# Largest sensing window of a single-ended eight-transistor read port

## 1. Circuit and premises

I consider one local read bitline shared by $N\ge 2$ eight-transistor cells. Each cell consists of a six-transistor storage cell and a read port. The port is two n-channel transistors in series between the read bitline and ground. The gate of one is on the cell's read wordline, and the gate of the other is on a storage node.

A read raises the wordline of one cell, which I call selected. If its storage node is high, the port conducts and discharges the bitline. If its storage node is low, the port blocks and the bitline is meant to stay high. Sensing is single-ended, so the stored bit has to be inferred from the voltage $V(t)$ of this one line. I want the largest gap between the two outcomes that can be guaranteed whatever the other $N-1$ ports leak.

I measure voltages from ground and count a port current as positive when it flows from the bitline to ground. My premises are these.

- **P1, bitline.** The bitline is a single node with a constant capacitance $C>0$ to ground. The model has no wire resistance and no coupling to other lines, and the detector that reads the line draws no current.
- **P2, start of the read.** At $t=0$ the line is at $V_{DD}>0$, the precharge device turns off and the selected wordline turns on, both as steps. There is no keeper, so nothing supplies charge to the line for $t>0$. The stored bits do not change during the read.
- **P3, selected port.** While $V>0$, a conducting selected port draws a constant current $I_r$. A blocking selected port draws no current.
- **P4, unselected ports.** While $V>0$, unselected port $k$ draws a piecewise continuous current $i_k(t)$ with $0\le i_k(t)\le I_l$. Every set of currents within these bounds is admissible, including all zero and all equal to $I_l$. The set may differ from one read to the next, and the detector does not know it.
- **P5, ground.** The ports sink current to ground and cannot pull the line below it. Once $V$ reaches zero, the currents stop and the line stays there.
- **P6, ordering of the currents.** The bounds satisfy $0<(N-1)I_l<I_r$.

I abbreviate the largest total leakage, its ratio to the read current, and the time in which the read current alone removes the precharged charge $CV_{DD}$ as

$$
I_\Sigma=(N-1)I_l,\qquad \rho=\frac{I_\Sigma}{I_r},\qquad \tau=\frac{CV_{DD}}{I_r}. \tag{1}
$$

In this notation P6 reads $0<\rho<1$.

## 2. The bitline voltage in one read

I label the state of the selected port by $s$, with $s=1$ for conducting and $s=0$ for blocking. The total leakage in a given read is

$$
j(t)=\sum_{k=1}^{N-1} i_k(t),\qquad 0\le j(t)\le I_\Sigma ,
$$

where the bounds come from adding the $N-1$ inequalities of P4.

By P1 the charge on the line is $CV$. By P2 no current enters the node, and by P3 and P4 the current leaving it is $sI_r+j$. Conservation of charge therefore gives, while $V>0$,

$$
C\frac{dV}{dt}=-\bigl[sI_r+j(t)\bigr],\qquad V(0)=V_{DD}. \tag{2}
$$

I integrate from $0$ to $t$ and write $q(t)$ for the charge lost through leakage:

$$
V(t)=V_{DD}-\frac{sI_rt+q(t)}{C},\qquad q(t)=\int_0^t j(t')\,dt'.
$$

This holds up to the first instant at which the line reaches ground, if there is one. Beyond that instant $j=0$ by P5, which still lies within the bounds on $j$. The expression on the right never increases with $t$, so once it has reached zero it remains at or below zero, while P5 keeps the line itself at zero. Both stages are thus covered by

$$
V_s(t)=\max\left\{0,\;V_{DD}-\frac{sI_rt+q(t)}{C}\right\},\qquad t\ge 0. \tag{3}
$$

Integrating the bounds on $j$ gives the bounds on the lost charge:

$$
0\le q(t)\le I_\Sigma t. \tag{4}
$$

I have not assumed that the leakage is constant. It may vary with the stored data, with time or with the bitline voltage during the read, and (3) and (4) hold as long as it stays within the bounds of P4.

## 3. The two limiting waveforms

The detector has to separate every held-high waveform $V_0(t)$ from every discharged waveform $V_1(t)$. These belong to different reads, and by P4 their leakages can be chosen independently. I therefore define the sensing window at time $t$ as the lowest admissible held-high voltage minus the highest admissible discharged voltage:

$$
W(t)=V_H(t)-V_D(t),\qquad V_H=\min_{j}V_0,\qquad V_D=\max_{j}V_1. \tag{5}
$$

Because the two choices are independent, $W(t)$ is also the smallest value of $V_0(t)-V_1(t)$ over all pairs of reads. When $W(t)>0$, no admissible waveform of either kind lies strictly between $V_D(t)$ and $V_H(t)$.

To find the two extremes I use the fact that the right side of (3) is a non-increasing function of $q$. The held-high line is then lowest when $q$ is at its upper bound in (4). That bound is reached, at all times together, when each unselected port draws $I_l$ for as long as the line is above ground. With $s=0$,

$$
V_H(t)=\max\left\{0,\;V_{DD}-\frac{I_\Sigma t}{C}\right\}. \tag{6}
$$

The discharged line is highest when $q$ is at its lower bound, since any leakage adds to the read current and speeds the discharge. That bound is reached when no unselected port leaks. With $s=1$ and $q=0$,

$$
V_D(t)=\max\left\{0,\;V_{DD}-\frac{I_r t}{C}\right\}. \tag{7}
$$

Both limiting waveforms belong to admissible reads. The window built from them is therefore attained by a pair of reads, and no larger separation can be guaranteed under P1 to P6.

## 4. The peak of the window

I introduce the scaled time $x=t/\tau$. From (1),

$$
\frac{I_rt}{C}=V_{DD}\,x,\qquad \frac{I_\Sigma t}{C}=\rho V_{DD}\,x,
$$

so that (5), (6) and (7) combine into

$$
\frac{W}{V_{DD}}=\max\{0,\,1-\rho x\}-\max\{0,\,1-x\}. \tag{8}
$$

The discharged line reaches ground at $x=1$ and the held-high line at $x=1/\rho$. By P6 the second instant is later than the first, which divides the time axis into three intervals.

**Both lines falling, $0\le x\le 1$.** Neither maximum in (8) is clipped, and the difference is $(1-\rho x)-(1-x)=(1-\rho)x$. The window opens at the rate

$$
\frac{dW}{dt}=\frac{I_r-I_\Sigma}{C}>0 .
$$

**Discharged line at ground, $1\le x\le 1/\rho$.** The second maximum is zero, and the difference is $1-\rho x$. The discharged line can fall no further while the held-high line goes on losing charge, so the window closes at the rate

$$
\frac{dW}{dt}=-\frac{I_\Sigma}{C}<0 .
$$

**Both lines at ground, $x\ge 1/\rho$.** Both maxima are zero, and so is the window.

Collecting the three pieces, I have

$$
W(t)=V_{DD}\times
\begin{cases}
(1-\rho)\,t/\tau, & 0\le t\le\tau,\\
1-\rho\,t/\tau, & \tau\le t\le\tau/\rho,\\
0, & t\ge\tau/\rho .
\end{cases} \tag{9}
$$

The first two pieces both equal $1-\rho$ at $t=\tau$, and the last two both vanish at $t=\tau/\rho$, so $W$ is continuous. It rises strictly on the first interval, falls strictly on the second and is zero on the third. Its maximum is therefore unique and lies at the junction of the first two. Restoring the original symbols,

$$
\boxed{\;W_{\max}=V_{DD}\left[1-\frac{(N-1)I_l}{I_r}\right]\quad\text{at}\quad t=\tau=\frac{CV_{DD}}{I_r}\;} \tag{10}
$$

This is the result, valid under P1 to P6. The maximum is a corner, at which the slope jumps from positive to negative without passing through a stationary point.

The two slopes give the cost of missing the peak. Sampling early by a time $\delta\le\tau$ loses $(I_r-I_\Sigma)\delta/C$ of the window. Sampling late by $\delta\le\tau/\rho-\tau$ loses $I_\Sigma\delta/C$. For equal offsets within these limits, the late loss divided by the early loss is $\rho/(1-\rho)$, so the late sample costs less when $\rho<1/2$.

Equation (8) was obtained without P6, so it also settles the cases that P6 excludes. For $\rho=0$ the window reaches $V_{DD}$ at $t=\tau$ and stays there, and the peak becomes a plateau. For $\rho\ge1$ I have $1-\rho x\le 1-x$ at every $x\ge0$, hence $W\le0$ at every time. A positive window thus exists if and only if $(N-1)I_l<I_r$.

## 5. Why the capacitance drops out of the peak

I can read the cancellation in (10) from the charges. The peak occurs when the read current has removed the whole precharged charge, $I_r\tau=CV_{DD}$. In that same time the largest leakage removes

$$
I_\Sigma\tau=\frac{I_\Sigma}{I_r}\,CV_{DD}=\rho\,CV_{DD}.
$$

This is the fraction $\rho$ of the precharged charge. The corresponding drop of the held-high line is this charge divided by $C$, namely $\rho V_{DD}$. A larger capacitance slows the leakage droop and lengthens the wait for the discharge by the same factor.

The same statement holds for the whole curve. In (6) and (7), time and capacitance enter through the single combination $t/C$. For any factor $\lambda>0$, with the currents and the supply fixed,

$$
W(\lambda t;\lambda C)=W(t;C). \tag{11}
$$

Changing the capacitance stretches the time axis and leaves the set of values taken by $W$ unchanged, so it cannot change the largest of them.

The number of cells enters the peak through $\rho$. By (10), each added port lowers $W_{\max}$ by $V_{DD}I_l/I_r$ for as long as P6 holds. Any capacitance that the added port brings with it delays the peak in proportion to the new total $C$ and has no further effect on its height.

## 6. What the window allows a detector to do

I now add a detector that samples the line at one instant $t$ and compares it with a reference voltage $V_{\rm ref}$. I require it to have a margin $m>0$ on each side for every admissible read:

$$
V_D(t)\le V_{\rm ref}-m,\qquad V_H(t)\ge V_{\rm ref}+m. \tag{12}
$$

### Reference free to choose

The two conditions place the reference in the interval $V_D+m\le V_{\rm ref}\le V_H-m$. This interval is non-empty if and only if $W(t)\ge 2m$. The largest margin available at any time is consequently $W_{\max}/2$. It requires sampling at $t=\tau$, where $V_D=0$ and $V_H=W_{\max}$, with the reference in the middle of the window:

$$
m_{\max}=V_{\rm ref}^{\rm best}=\frac{W_{\max}}{2}=\frac{V_{DD}}{2}(1-\rho). \tag{13}
$$

The best reference lies below half the supply by $\rho V_{DD}/2$.

For a prescribed margin $m<V_{DD}/2$, I insert (10) into $W_{\max}\ge2m$ and obtain $\rho\le1-2m/V_{DD}$. Solving for the number of cells gives

$$
N\le 1+\frac{I_r}{I_l}\left(1-\frac{2m}{V_{DD}}\right). \tag{14}
$$

### Reference fixed in advance

Now I let the reference be given, with $m\le V_{\rm ref}<V_{DD}-m$, and write $u=V_{DD}-V_{\rm ref}$ for its distance below the supply. The level $V_{\rm ref}-m$ is non-negative and the level $V_{\rm ref}+m$ is positive. I can therefore drop the clipping in (6) and (7) when I insert them into (12), which becomes

$$
\frac{I_rt}{C}\ge u+m,\qquad \frac{I_\Sigma t}{C}\le u-m .
$$

The first inequality sets an earliest sampling time and the second a latest one:

$$
t_1=\frac{C(u+m)}{I_r}\le t\le t_2=\frac{C(u-m)}{I_\Sigma}. \tag{15}
$$

A valid sampling time exists when $t_1\le t_2$. The capacitance cancels from this condition, leaving

$$
\rho\le\frac{u-m}{u+m},\qquad\text{that is,}\qquad N\le1+\frac{I_r}{I_l}\,\frac{u-m}{u+m}. \tag{16}
$$

The derivative of $(u-m)/(u+m)$ with respect to $u$ is $2m/(u+m)^2>0$. The bound is therefore loosest at the largest allowed $u$, which is $V_{DD}-m$. There the fraction equals $1-2m/V_{DD}$, and (16) returns (14). In both cases the capacitance has no part in deciding whether a valid read is possible, whereas the length $t_2-t_1$ of the allowed sampling interval is proportional to it.

## 7. How the peak changes with the premises

### Other bounds on the currents and the capacitance

The argument of Section 4 used two straight ramps that start at $V_{DD}$ and stop at ground. I can reuse it after widening three premises. In P3, I let the blocking selected port leak any current between zero and $I_s$. In P4, I give the unselected ports a floor, $I_f\le i_k\le I_l$ with $I_f\ge0$. In P1, I let the capacitance be constant during a read but take any value between $C_-$ and $C_+$ from one read to another, with the same sampling time for all reads.

By (2), the fastest fall of a held-high line combines the largest current with the smallest capacitance. The slowest fall of a discharged line combines the smallest current with the largest capacitance. The two rates of fall are

$$
a=\frac{I_\Sigma+I_s}{C_-},\qquad b=\frac{I_r+(N-1)I_f}{C_+}.
$$

The limiting waveforms are $\max\{0,V_{DD}-at\}$ and $\max\{0,V_{DD}-bt\}$. Their difference has the form (8), with $x=bt/V_{DD}$ and with $a/b$ in place of $\rho$. For $0<a<b$ the peak is therefore

$$
W_{\max}=V_{DD}\left[1-\frac{C_+}{C_-}\,\frac{(N-1)I_l+I_s}{I_r+(N-1)I_f}\right]\quad\text{at}\quad t=\frac{V_{DD}}{b}. \tag{17}
$$

With $I_s=I_f=0$ and $C_+=C_-=C$ this is (10). I take the three changes one at a time.

- **The blocking selected port leaks too.** With $I_s=I_l$ the peak is $V_{DD}(1-NI_l/I_r)$, still at $t=\tau$. The count $N-1$ in (10) thus rests on the zero current of the blocking port in P3.
- **The leakage is the same in both reads.** With $I_f=I_l$ every unselected port draws $I_l$, and the peak is $V_{DD}/(1+\rho)$ at $t=\tau/(1+\rho)$. It exceeds (10) by $V_{DD}\rho^2/(1+\rho)$, because the leakage now assists every discharge.
- **The capacitance is uncertain.** The peak is $V_{DD}(1-\rho\,C_+/C_-)$. A common factor in $C_+$ and $C_-$ still cancels, but their ratio does not. The independence of capacitance in (10) refers to two reads on the same $C$.

### A read current that falls near ground

I return to P1 to P6 and change the conducting port alone. I let it draw $I(V)=I_r$ above a knee voltage $V_k$ and $I(V)=I_rV/V_k$ below it, with $0<V_k\le V_{DD}$.

The held-high waveform (6) is unchanged. The time a discharged line needs to fall to a level $v>0$ is $\int_v^{V_{DD}}C\,dV/[I(V)+j]$, which is longest for $j=0$. The highest discharged waveform is therefore again the one without leakage. It follows the ramp (7) until it reaches the knee, and then obeys $C\,dV_D/dt=-I_rV_D/V_k$. The solution for $t\ge t_k$ is

$$
V_D(t)=V_k\,e^{-(t-t_k)/\theta},\qquad t_k=\frac{C(V_{DD}-V_k)}{I_r},\qquad \theta=\frac{CV_k}{I_r}.
$$

While the held-high line is above ground, the window changes at the rate

$$
\frac{dW}{dt}=\frac{I(V_D)-I_\Sigma}{C}.
$$

The current $I(V_D)$ starts at $I_r>I_\Sigma$ and, after the knee, decreases strictly towards zero. The rate therefore changes sign once, from positive to negative, when $I_rV_D/V_k=I_\Sigma$, that is, when $V_D=\rho V_k$. This happens at

$$
t_*=t_k+\theta\ln\frac1\rho. \tag{18}
$$

At that time (6) gives $V_H=V_{DD}-\rho(V_{DD}-V_k)-\rho V_k\ln(1/\rho)$. Subtracting $V_D=\rho V_k$ cancels the term $\rho V_k$ and leaves

$$
W_*=V_{DD}(1-\rho)-\rho V_k\ln\frac1\rho. \tag{19}
$$

I still have to show that the held-high line is above ground at $t_*$. Since $V_k\le V_{DD}$, I have $W_*\ge V_{DD}\,g(\rho)$ with $g(\rho)=1-\rho+\rho\ln\rho$. Now $g(1)=0$ and $g'(\rho)=\ln\rho<0$ for $0<\rho<1$, so $g>0$ on that interval. Hence $W_*>0$ and $V_H(t_*)=W_*+\rho V_k>0$, as required. After the held-high line reaches ground the window is $-V_D<0$, so (19) is the maximum over all times.

The knee lowers the peak by $\rho V_k\ln(1/\rho)$, and the peak remains independent of $C$. As $V_k\to0$, (18) and (19) tend to the time and height in (10).

## 8. Numerical illustration

I take a local read bitline of 16 cells at a supply of 0.8 V. I assume a read current of 20 µA, a leakage bound of 200 nA per unselected port and a bitline capacitance of 4 fF. These three are assumed parameters of a model bitline, and the results below are the model's.

From (1), the largest total leakage is 3 µA and the ratio $\rho$ is 0.150, so P6 is satisfied. Equation (10) then gives

**a largest sensing window of 0.680 V, reached 160 ps after the start of the read.**

At that instant the slowest discharged line has just reached ground, and the leakiest held-high line has drooped by 120 mV. The window opens at 4.25 mV/ps before the peak and closes at 0.750 mV/ps after it, so a late sample costs less than one equally early. The window has closed completely at 1.07 ns. Equations (6), (7) and (9) give these values along the way:

| Sampling instant | $t$ (ps) | $V_H$ (V) | $V_D$ (V) | $W$ (V) |
|---|---|---|---|---|
| $\tau/2$ | 80 | 0.740 | 0.400 | 0.340 |
| $\tau$ | 160 | 0.680 | 0 | 0.680 |
| $2\tau$ | 320 | 0.560 | 0 | 0.560 |
| $4\tau$ | 640 | 0.320 | 0 | 0.320 |

Doubling the capacitance moves the peak to 320 ps and leaves its height at 0.680 V, in agreement with (11).

The plot below shows the limiting waveforms (6) and (7) and their difference $W$ for the original line, with $C$ = 4 fF, $V_{DD}$ = 0.8 V and $\rho$ = 0.150. The window rises steeply while the discharged line falls, and peaks in a corner at $\tau$ = 160 ps, where that line reaches ground. From then on $W$ coincides with $V_H$ and follows its slow droop to zero at 1067 ps.

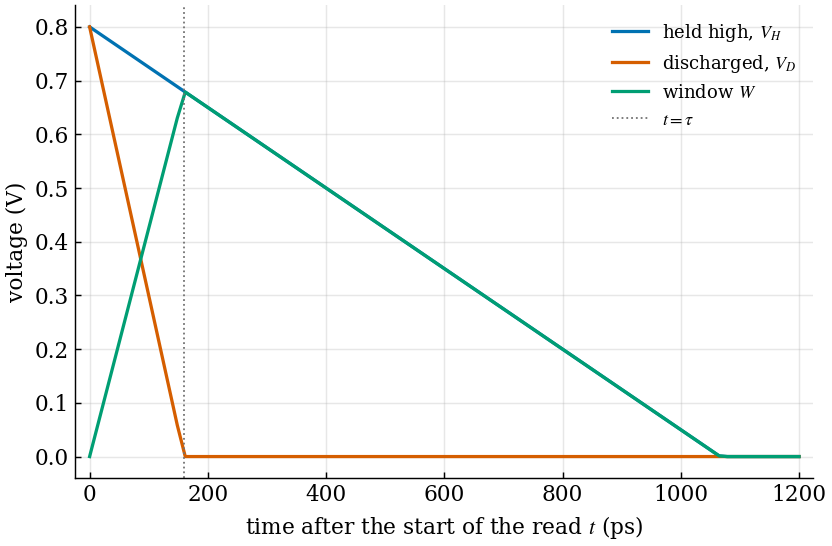

By (13), the best reference is 0.340 V, with an equal margin on each side. For a detector with an assumed fixed reference of 0.4 V and an assumed required margin of 0.15 V, (15) allows sampling from 110 ps to 333 ps, an interval that contains the peak. With the same currents, (16) allows up to 46 cells on the line at this reference, and (14) allows up to 63 if the reference is free. The line of 16 cells meets both bounds.

Finally I apply the changes of Section 7 to this line, one at a time. If the blocking selected port also leaks up to $I_l$, (17) gives a peak of 0.672 V. If the capacitance varies between reads by an assumed ±10 %, it gives 0.653 V. With an assumed knee voltage of 0.2 V, (18) and (19) give 0.623 V at 196 ps. Each of these peaks is lower than the 0.680 V of (10), and each exceeds the 0.300 V that the required margin demands of the window.